# Doping profile from the deep-depletion capacitance slope

## Premises

A metal gate and an insulating oxide of capacitance $C_{ox}$ cover p-type silicon at 200 K. Charges and capacitances are per unit area, $q$ is the elementary charge, and $\varepsilon_s$ is silicon's absolute permittivity. Assume:

- Minority generation is too slow to form an inversion layer during the sweep (deep depletion).
- There are no interface traps, and any oxide charge is fixed.
- Acceptors are fully ionized. Holes are absent from the interface, $x=0$, to a sharp edge at $x=W$, beyond which the silicon is neutral and field-free.

Let $U=V_G-V_0$, where $V_0$ is the gate voltage at which $W=0$. Gauss's law gives the added gate charge $Q$ and the surface potential $\psi$:

$$Q=q\int_0^W N_A\,dx,\qquad \psi=\frac{q}{\varepsilon_s}\int_0^W xN_A\,dx,\qquad U=\psi+\frac{Q}{C_{ox}}.\tag{1}$$

## Two layers

Take $N_A=N_1$ for $x<d$ and $N_A=N_2$ for $x>d$. For $W\le d$,

$$U=\frac{qN_1W^2}{2\varepsilon_s}+\frac{qN_1W}{C_{ox}}.$$

Call its value at $W=d$ $U_d$. For $W\ge d$,

$$U=U_d+\frac{qN_2(W^2-d^2)}{2\varepsilon_s}+\frac{qN_2(W-d)}{C_{ox}}.$$

**Predict:** does $C=dQ/dV_G$ jump when the edge crosses $d$?

With the edge in layer $i$, $dQ/dW=qN_i$ and $dU/dW=qN_i(W/\varepsilon_s+1/C_{ox})$. The doping cancels in their ratio, so $C$ is continuous:

$$\frac1C=\frac1{C_{ox}}+\frac{W}{\varepsilon_s}.\tag{2}$$

**Predict:** what shape does $C^{-2}$ have against voltage?

Complete the square in $W$ and use (2), writing $C_d$ for the capacitance at $W=d$:

$$C^{-2}=\begin{cases}C_{ox}^{-2}+\dfrac{2U}{q\varepsilon_sN_1},&0\le U\le U_d,\\[2ex] C_d^{-2}+\dfrac{2(U-U_d)}{q\varepsilon_sN_2},&U\ge U_d.\end{cases}\tag{3}$$

Two straight lines meet at a kink. Each slope gives one layer's doping.

## Numbers

Use $\varepsilon_s/\varepsilon_0=$ 11.7 (compiled value at 300 K, Ioffe Institute), assumed unchanged at 200 K. The assumed model parameters are $N_1=$ 2 × 10¹⁷ cm⁻³, $N_2=$ 5 × 10¹⁶ cm⁻³, $d=$ 100 nm, and an oxide 10 nm thick with relative permittivity 20. Then $C_{ox}=$ 1.77 µF/cm² and $U_d=$ 1.73 V.

| $U$ (V) | $C^{-2}$ (cm⁴/µF²) | $W$ (nm) |
|---|---|---|
| 0.5 | 30.44 | 51.3 |
| 1 | 60.57 | 74.8 |
| 3 | 411.06 | 204 |
| 4 | 652.06 | 259 |

The first two rows give a slope of 60.2 cm⁴/(µF² V), the last two 241 cm⁴/(µF² V). By (3), these return 2.00 × 10¹⁷ and 5.00 × 10¹⁶ cm⁻³.

**Predict:** what changes if the oxide is twice as thick?

The kink moves to 1.91 V, but both slopes stay the same. Inserting the old $C_{ox}$ into (2) would overestimate every depth by 5.85 nm while leaving the recovered densities unchanged.

The voltage $U$ is swept in the figure, which shows $C^{-2}$ from (3) for oxides 10 and 20 nm thick, with $N_1$, $N_2$ and $d$ held fixed and the table rows as points. Each curve steepens by the factor $N_1/N_2=$ 4 where the depletion edge enters the more lightly doped layer. The two curves nearly coincide below $U_d$ and run parallel beyond both kinks: the oxide shifts the lines, but the doping sets their slopes.

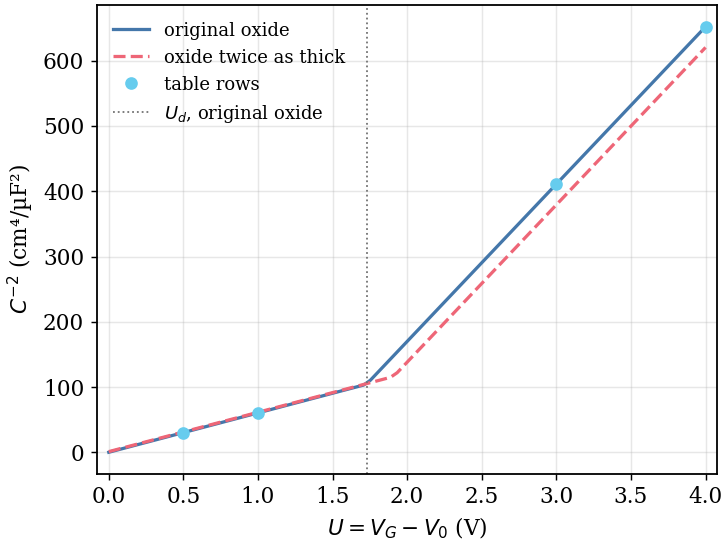

## Any profile

**Predict:** which density sets the slope when $N_A$ varies continuously?

For positive $N_A$, differentiating (1) replaces $N_i$ by $N_A(W)$. Equation (2) therefore survives, and $dV_G/dW=qN_A(W)/C$. Hence

$$\frac{d(C^{-2})}{dV_G}=\frac{2}{\varepsilon_sC}\,\frac{C}{qN_A(W)}.$$

The factor $C$, which carries the oxide capacitance, cancels:

$$\boxed{N_A(W)=\frac{2}{q\varepsilon_s\,d(C^{-2})/dV_G},\qquad W=\varepsilon_s\left(\frac1C-\frac1{C_{ox}}\right).}$$

Under the stated premises, the slope reads the doping at the depletion edge. The two-layer solution (3) obeys this statement on each side of its kink, where the one-sided slopes give $N_1$ and $N_2$.